# Series resistance against thermal runaway of a breakdown spot

## 1. Premises and notation

Model system: one conducting breakdown spot in the silicon oxynitride gate dielectric of a silicon-on-insulator transistor.

- The spot has one temperature $T$. Its surroundings stay at $T_0$, and $\theta=T-T_0$ is the temperature rise.
- The spot resistance $R(T)$ depends on temperature alone and falls with it: $q=-\,d\ln R/dT>0$.
- A constant resistance $R_s$ lies in series. Its own heat does not reach the spot.
- The supply voltage $V$ across $R+R_s$ is constant, and the current follows $R$ without delay.
- The thermal resistance $Z$ from spot to surroundings and the heat capacity $C$ of the spot are positive constants.

$P$ is the power in the spot, without the power in $R_s$:

$$P=\frac{V^2R}{(R+R_s)^2},\qquad C\frac{d\theta}{dt}=P-\frac{\theta}{Z}.$$

A steady state has $\theta=ZP$.

## 2. General criterion

Differentiate $\ln P=2\ln V+\ln R-2\ln(R+R_s)$ at constant $V$:

$$\frac{1}{P}\frac{dP}{dT}=\frac{d\ln R}{dT}\left(1-\frac{2R}{R+R_s}\right)=q\,\frac{R-R_s}{R+R_s}.$$

A small deviation $\delta$ from a steady state obeys

$$\frac{d\delta}{dt}=\frac{S-1}{ZC}\,\delta,\qquad S=Z\frac{dP}{dT}=ZPq\,\frac{R-R_s}{R+R_s}.$$

The deviation decays if $S<1$ and grows if $S>1$. All quantities in $S$ are taken at the steady state.

**Solved for the resistance.** Put $x=qZP=q\theta$. Then $S<1$ means $x(R-R_s)<R+R_s$, or

$$R_s>R\,\frac{x-1}{x+1}.$$

- For $x<1$ the right side is negative: the state is stable even with $R_s=0$.
- The fraction $(x-1)/(x+1)$ is below 1. Hence $R_s\ge R$ at the steady state suffices for every $x$.
- A fixed fraction $c$ of $R$, with $0<c<1$, does not suffice for every $x$: the requirement exceeds $cR$ once $x>(1+c)/(1-c)$.

**Load-line reading.** Let $U$ and $I$ be voltage and current of the spot in thermal balance. From $\theta=ZUI$ and $R=U/I$,

$$d\ln U+d\ln I=d\ln\theta,\qquad d\ln U-d\ln I=-x\,d\ln\theta .$$

Therefore $dU/dI=R(1-x)/(1+x)$. The criterion states that $R_s+dU/dI>0$: the series resistance must outweigh the negative differential resistance of the self-heated spot.

**From local to global.** If $R_s\ge R(T_0)$, then $R_s\ge R(T)$ at all $T\ge T_0$, and $P$ does not rise with $T$. The net heating $P-\theta/Z$ then falls strictly with $\theta$, from a positive value at $\theta=0$ to $-\infty$. There is one steady state, and every start with $\theta\ge0$ leads to it.

## 3. Smallest model: one thermal node, constant $q$

Take $R=R_0e^{-q\theta}$, with $R_0$ the resistance at $T_0$. Two pure numbers remain besides $x=q\theta$:

$$a=\frac{R_s}{R_0},\qquad w=\frac{qZV^2}{R_0}.$$

The heat balance becomes

$$ZC\,\frac{dx}{dt}=\frac{w\,e^{x}}{(1+ae^{x})^2}-x .$$

Its steady states lie on a curve known in closed form:

$$w=\omega(x)=x\,e^{-x}(1+ae^{x})^2 .$$

The rise $x$ thus gives the voltage directly. The right side of the heat balance has the sign of $w-\omega(x)$, so the spot heats where $\omega(x)<w$ and cools where $\omega(x)>w$.

**Comparison with Section 2.** Differentiation of $\ln\omega$ gives

$$x\,\frac{d\ln\omega}{dx}=1-x\,\frac{1-ae^{x}}{1+ae^{x}}=1-S,$$

because $ae^{x}=R_s/R$. A rising part of $\omega(x)$ has $S<1$ and is stable; a falling part has $S>1$ and is unstable. The model reproduces the general criterion at every steady state.

**Without series resistance.** For $a=0$, $\omega=xe^{-x}$ has its maximum $1/e$ at $x=1$.

- For $w<1/e$ there are two steady states, $x=-W_0(-w)$, stable, and $x=-W_{-1}(-w)$, unstable. $W_0$ and $W_{-1}$ are the real branches of the Lambert function.
- For $w>1/e$ there is none. The heating rate $we^x-x=e^x(w-xe^{-x})$ stays above $w-1/e$ for $x\ge0$, and the temperature of the model rises without bound.

**With series resistance.** For $a>0$, $\omega$ runs from 0 at $x=0$ to infinity, so each voltage has a steady state. Turning points of $\omega$ satisfy $S=1$:

$$a=a_f(x)=e^{-x}\,\frac{x-1}{x+1},\qquad \frac{da_f}{dx}=e^{-x}\,\frac{3-x^2}{(x+1)^2}.$$

The function $a_f$ rises from 0 at $x=1$ to a maximum at $x=\sqrt3$, then falls towards 0. The maximum is

$$a_*=e^{-\sqrt3}\,(2-\sqrt3),$$

with the value 0.0474.

- $0<a<a_*$: two turning points, one on each side of $\sqrt3$. Between them $a<a_f(x)$, hence $S>1$.
- $a>a_*$: no turning point. Each voltage has one steady state, and every start with $x\ge0$ leads to it.

In this model $R_s>a_*R_0$ therefore removes runaway at every voltage. The threshold is smaller than the general sufficient value $R_0$ by the factor $1/a_*$ = 21.1. The general value needs no knowledge of how $R$ falls; the smaller one uses the exponential law.

**Role of the thermal resistance.** $Z$ enters through $w$, not through $a$. A larger $Z$ leaves $a_*$ unchanged and lowers the voltages of the turning points as $Z^{-1/2}$.

## 4. Numbers

Assumed model parameters: $R_0$ = 20 kΩ, $q$ = 0.01 K⁻¹, $Z$ = 2 × 10⁵ K/W.

Choose a steady state with the rise $\theta$ = 200 K. Then

- $x=q\theta$ = 2.0,
- $P=\theta/Z$ = 1 mW,
- $R=R_0e^{-x}$ = 2.71 kΩ,
- required series resistance $R(x-1)/(x+1)$ = 0.902 kΩ.

The same $\theta$, $P$ and $R$ are now set up with four series resistances. The voltage $V=\sqrt{P/R}\,(R+R_s)$ is adjusted each time.

| $R_s$ (kΩ) | $V$ (V) | $S$ | state at this rise |
|---|---|---|---|
| 0 | 1.65 | 2 | unstable |
| 0.5 | 1.95 | 1.38 | unstable |
| 1.5 | 2.56 | 0.574 | stable |
| 3.0 | 3.47 | −0.103 | stable |

The last row has $R_s>R$, and $S$ is negative there: extra heat reduces the spot power. The third row has $R_s<R$ and is stable as well, so $R_s\ge R$ is sufficient but not necessary.

**First row.** Without series resistance the stable partner state at the same voltage has the rise 40.6 K. The largest voltage with a steady state is $\sqrt{R_0/(e\,qZ)}$ = 1.92 V.

**Second row.** Here $a$ = 0.0250 lies below $a_*$. The turning points are:

| turning point | $\theta$ (K) | $V$ (V) |
|---|---|---|
| end of the cool branch | 118 | 2.06 |
| start of the hot branch | 299 | 1.84 |

The supply voltage of the second row lies between the two, and it has three steady states:

- cool, stable: $\theta$ = 68.3 K;
- middle, unstable: $\theta$ = 200 K;
- hot, stable: $\theta$ = 379 K.

A spot that starts below the middle state settles in the cool one. A spot that starts above it settles in the hot one, and heats up on the way if it starts between the two. The series resistance ends this runaway at a finite temperature but does not prevent it.

**Third row.** Here $a$ = 0.0750 exceeds $a_*$. The spot has one steady state at each voltage.

**Threshold for all voltages.** $a_*R_0$ = 0.948 kΩ. This exceeds the requirement at the chosen rise, since $a_f(x)R_0=R(x-1)/(x+1)$ is the local requirement and $a_*R_0$ is its maximum over all rises.

Without series resistance the steady-state voltage falls beyond a single maximum, with $R_s$ = 0.5 kΩ it falls only between two turning points, and with $R_s=a_*R_0$ it no longer falls at any rise. The plot shows this voltage against $\theta$ at fixed $R_0$ = 20 kΩ, $q$ = 0.01 K⁻¹ and $Z$ = 2 × 10⁵ K/W; falling parts are unstable. The horizontal line at 1.95 V, the supply voltage of the second row, meets the curve for 0.5 kΩ at the cool, middle and hot states.

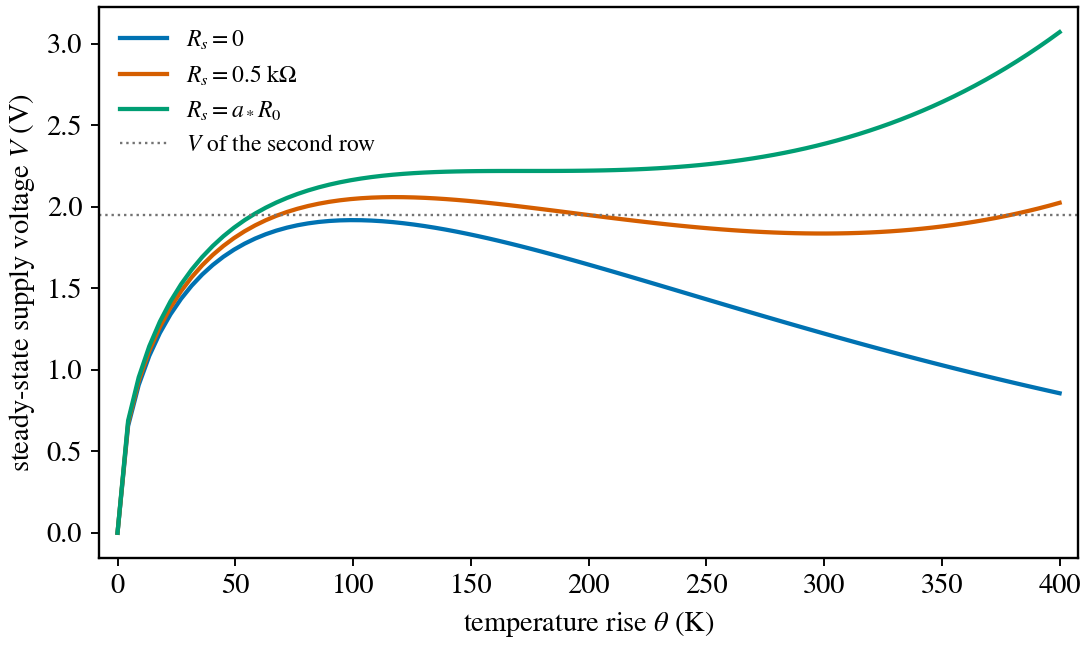

## 5. Summary of the comparison

| condition | what it ensures | what it uses |
|---|---|---|
| $R_s>R(x-1)/(x+1)$ | stability of one steady state | $R$ and $x=qZP$ there |
| $R_s\ge R$ | stability of one steady state | $R$ there, $q>0$ |
| $R_s\ge R(T_0)$ | one steady state at each voltage, reached from every $\theta\ge0$ | $q>0$ at all $T\ge T_0$ |
| $R_s>a_*R_0$ | the same | constant $q$ |

All four rest on the premises of Section 1.

## 6. Problems

**1.** The spot of Section 4 is to run at a rise of 250 K. Which series resistance must be exceeded?

*Answer.* $x$ = 2.50 and $R$ = 1.64 kΩ give $R(x-1)/(x+1)$ = 0.704 kΩ.

**2.** Replace the voltage supply by a constant current $I$. Find $S$.

*Answer.* $P=I^2R$ gives $dP/dT=-qP$ and $S=-x<0$: each steady state is stable. The general formula gives the same value for $R_s\to\infty$.

**3.** Let the conductance grow linearly, $R=R_0/(1+b\theta)$ with $b>0$, and set $R_s=0$. Is there runaway?

*Answer.* Here $q=b/(1+b\theta)$, so $S=q\theta=b\theta/(1+b\theta)<1$: each steady state is stable. The balance $\theta/Z=V^2(1+b\theta)/R_0$ gives

$$\theta=\frac{ZV^2}{R_0-bZV^2},$$

which is positive for $V^2<R_0/(bZ)$. At or above this voltage no steady state exists, and the spot heats without bound. The criterion $S<1$ judges a steady state; whether one exists must be settled by the heat balance. With $R_s>0$ the spot power cannot exceed $V^2/(4R_s)$, and a steady state exists at each voltage.